# Where can a zigzag gate line be stitched?

## The layout and its rules

A polysilicon line $Z$ runs right, steps up and runs right again. Four square islands $A$, $C$, $D$, $B$ lie below it. Each mask prints part of the pattern, and a feature may pass from one mask to the other at a stitch. The question is which small changes make this layout printable with two masks, and how large they must be.

The rules are these.

- **Spacing.** Two points of different features closer than $s$ must be on different masks. A separation equal to $s$ is allowed. Points of the same feature have no mutual spacing rule.
- **Overlap.** At a stitch, both masks print a full-width window of length $m$. The window lies in one straight arm, outside the corner squares, and every point of it is at least $s$ from all other features.
- **Shape.** Features are unbranched open lines or islands too small to hold a window. No other rule restricts a piece.

The model assumes $s=$ 100 nm and $m=$ 50 nm. The rectangles below have assumed dimensions too, with coordinates in nm. The riser includes both corner squares.

| Piece | $x$ from | $x$ to | $y$ from | $y$ to |
|---|---:|---:|---:|---:|
| $Z$, left arm | -30 | 130 | 0 | 20 |
| $Z$, riser | 130 | 150 | 0 | 50 |
| $Z$, right arm | 150 | 310 | 30 | 50 |
| $A$ | -30 | 0 | -70 | -40 |
| $C$ | 75 | 105 | -135 | -105 |
| $D$ | 190 | 220 | -135 | -105 |
| $B$ | 280 | 310 | -40 | -10 |

## The theorem

Call a cross-section of a line *free* if all its points are at least $s$ from every other feature. A *free run* is a longest continuous stretch of free cross-sections within one straight arm. Choose one window of length $m$ in each free run that can hold it, and remove these windows from the drawing. The remaining pieces are the segments. Join two segments of different features by an edge if they come closer than $s$. Segments that meet at a window get no edge.

> **Native-conflict theorem.** Under these rules, stitches can make the layout two-mask decomposable if and only if the segment graph has no odd cycle.

**No odd cycle is sufficient.** A graph without odd cycles can be coloured with two colours, so give each segment a mask accordingly. If the segments on either side of a window have different masks, print the window on both. If they have the same mask, print it on that one, and no stitch is used. A window has no point closer than $s$ to another feature, so it adds no conflict. All other close pairs lie in segments joined by an edge, and these have different masks.

**No odd cycle is necessary.** Take any legal decomposition. Suppose two non-free points of one segment were on different masks. A stitch would then lie between them, inside a free run long enough for a window. The chosen window of that run would also lie between them and would have put them in different segments, a contradiction. So all non-free points of a segment share one mask, and this mask colours the segment. The ends of each edge have different colours. Colours alternate around a cycle, so every cycle is even.

One window per run is enough: a second window in the same run would cut off a piece without edges, and such a piece belongs to no cycle.

## The starting point

**Stop and predict.** Is the layout decomposable as drawn?

First find the edges. $A$ and $B$ each lie $d=$ 40 nm below their arm of $Z$. The other close pairs are $A$–$C$ at 82.8 nm, $C$–$D$ at 85 nm and $D$–$B$ at 88.5 nm. All are below $s$, while the remaining pairs of features are farther apart than $s$. The edges therefore form the cycle

$$Z-A-C-D-B-Z .$$

It has five edges. Five changes of mask bring $Z$ back to the opposite mask, so without a stitch there is no valid assignment.

Now look for a window. The islands have side 30 nm, which is less than $m$, so none can be cut. The straight part of the riser, between its corner squares, is 10 nm long, also too short.

For the left arm, measure $x$ from the right edge of $A$. The nearest corner of $A$ is at distance $\sqrt{x^2+d^2}$ from the lower edge of the arm. The arm becomes free where this equals $s$, at the reach

$$r=\sqrt{s^2-d^2}.$$

Let $a=$ 130 nm be the distance from the edge of $A$ to the corner square. The free length is

$$\ell=a-r .$$

With $r=$ 91.7 nm, this gives $\ell=$ 38.3 nm. The right arm has the same free length, by the same calculation from the left edge of $B$.

Each arm falls short of the overlap rule by

$$\Delta=m-\ell ,$$

which is 11.7 nm. The two free lengths add up to more than $m$, but a window may not pass through the corners. No window fits, the odd cycle stays, and the layout is not decomposable.

## Change 1: slide the riser

Move the riser to the right by $t$, lengthening the left arm and shortening the right one. The islands and the outer ends of $Z$ stay fixed.

**Stop and predict.** The total arm length does not change. Can the slide still help?

**Reasoning.** Yes. The theorem needs one window between the contacts with $A$ and $B$. The left arm gains what the right arm loses, and one sufficient run is worth more than two insufficient ones.

**Calculation.** The left free length becomes $\ell+t$. A window fits when

$$t\ge t^*=\Delta ,$$

so the required slide is 11.7 nm. At this value the right arm has 26.7 nm of free length and gets no window.

The cut turns the cycle into the path

$$Z_L-A-C-D-B-Z_R .$$

Once $Z_L$ has a mask, every other mask follows. There are two valid assignments, one for each choice of the first mask. Five edges separate $Z_L$ from $Z_R$, so these have opposite masks and the stitch is used. By mirror reasoning for the free lengths, a slide to the left would favour the right arm.

## Change 2: relax the overlap rule

Restore the riser and reduce $m$.

**Stop and predict.** Which arm opens first?

**Reasoning.** The arms have equal free lengths, so they open together. A shorter required window makes stitching easier, nanometre for nanometre.

**Calculation.** The threshold is

$$m^*=\ell ,$$

or 38.3 nm, a reduction of 11.7 nm. This is still larger than the island side, so the islands remain uncut.

$Z$ now has three segments. The middle one, containing the riser, has no edges and may take either mask. The path from Change 1 has two assignments, and the middle segment doubles them to four. Since $Z_L$ and $Z_R$ have opposite masks, the middle segment matches one of them. Each assignment thus uses one stitch, in the left or the right arm.

## Change 3: reduce the same-mask spacing

Restore $m$ and reduce $s$, with all shapes fixed.

**Stop and predict.** Does $\ell$ grow by less than, exactly as much as, or more than the reduction in $s$?

**Reasoning.** A smaller $s$ shortens the reach of $A$ and $B$, so $\ell$ grows. The boundary of the free run is found along the arm, while $s$ is measured along a slanted line. The slope is

$$\frac{\partial \ell}{\partial s}=-\frac{s}{r}.$$

Because $s>r$, the gain is larger than the reduction. Here it starts at 1.09 nm per nm.

**Calculation.** Setting $a-\sqrt{s^2-d^2}=m$ gives

$$s^*=\sqrt{(a-m)^2+d^2}.$$

The threshold is 89.4 nm, a reduction of 10.6 nm. The initial slope alone predicts $\Delta\,r/s=$ 10.7 nm. The true value is smaller because $s/r$ increases as $s$ falls towards $d$.

All five original conflicts are still present at $s^*$. The layout is rescued by the new windows, not by the loss of an edge. Both arms open, and there are again four assignments.

## Change 4: lower island A

Restore $s$ and move $A$ straight down, increasing its gap $d$ to the left arm. $B$ stays in place.

**Stop and predict.** Is this more or less effective per nanometre than reducing $s$?

**Reasoning.** The move shortens the reach of $A$ along the arm, so the sign is favourable. The slope is

$$\frac{\partial \ell}{\partial d}=\frac{d}{r}.$$

It starts at 0.436 nm per nm, less than the slope for $s$, because $d<s$. A larger move is needed.

**Calculation.** Solving $a-\sqrt{s^2-d^2}=m$ for the gap gives

$$d^*=\sqrt{s^2-(a-m)^2}.$$

The new gap is 60 nm, so $A$ moves by 20 nm. The initial slope predicts $\Delta\,r/d=$ 26.7 nm. This overshoots because $d/r$ grows during the move.

At the new position $A$ still conflicts with $Z$ and $C$, so the five original conflicts remain. The left arm opens and the right arm does not. The result is the six-segment path with two assignments.

## Change 5: lengthen the outer end

Restore $A$ and extend the left end of $Z$ outward, away from the riser, by 200 nm.

**Stop and predict.** The arm is now much longer. Is the layout decomposable?

**Reasoning.** A new window can open beyond $A$, but it does not lie between the contacts with $A$ and $B$. It cuts off an end without conflicts and leaves both contacts on one segment.

**Calculation.** The reach on the outer side of $A$ is again $r$. The new free run is 108 nm long, more than $m$, so a stitch there is legal. The end segment has no edges, while the rest of $Z$ still belongs to the five-edge cycle. The number of valid assignments remains zero.

## The responses side by side

| Change | Initial gain in $\ell$ or reduction in $m$, per nm | Change needed (nm) | Assignments at threshold |
|---|---:|---:|---:|
| Slide riser right | 1 | 11.7 | 2 |
| Reduce $m$ | 1 | 11.7 | 4 |
| Reduce $s$ | 1.09 | 10.6 | 4 |
| Lower $A$ | 0.436 | 20 | 2 |
| Extend outer end | 0 | no threshold | 0 |

The first four changes close the same shortfall $\Delta$ at different rates. The fifth creates a legal stitch in the wrong place: a stitch removes the native conflict when its cut breaks the odd cycle.

The free length $\ell$ of the left arm is plotted against the size of the change for three of the changes, each made alone from $s=$ 100 nm, $d=$ 40 nm and $a=$ 130 nm, with $m$ held at 50 nm. All three curves start at 38.3 nm, and a window fits once a curve reaches the line at $m$. Reducing $s$ gets there first, closely followed by the slide, while lowering $A$ starts slowly, steepens and arrives last.

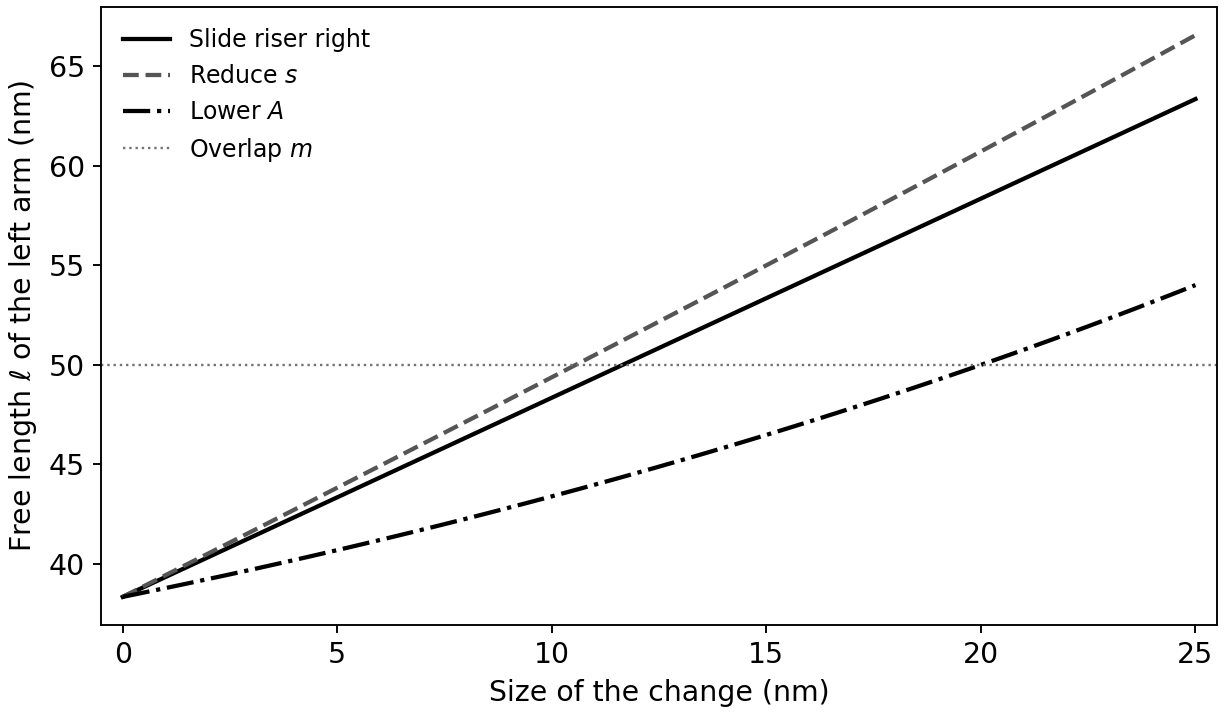

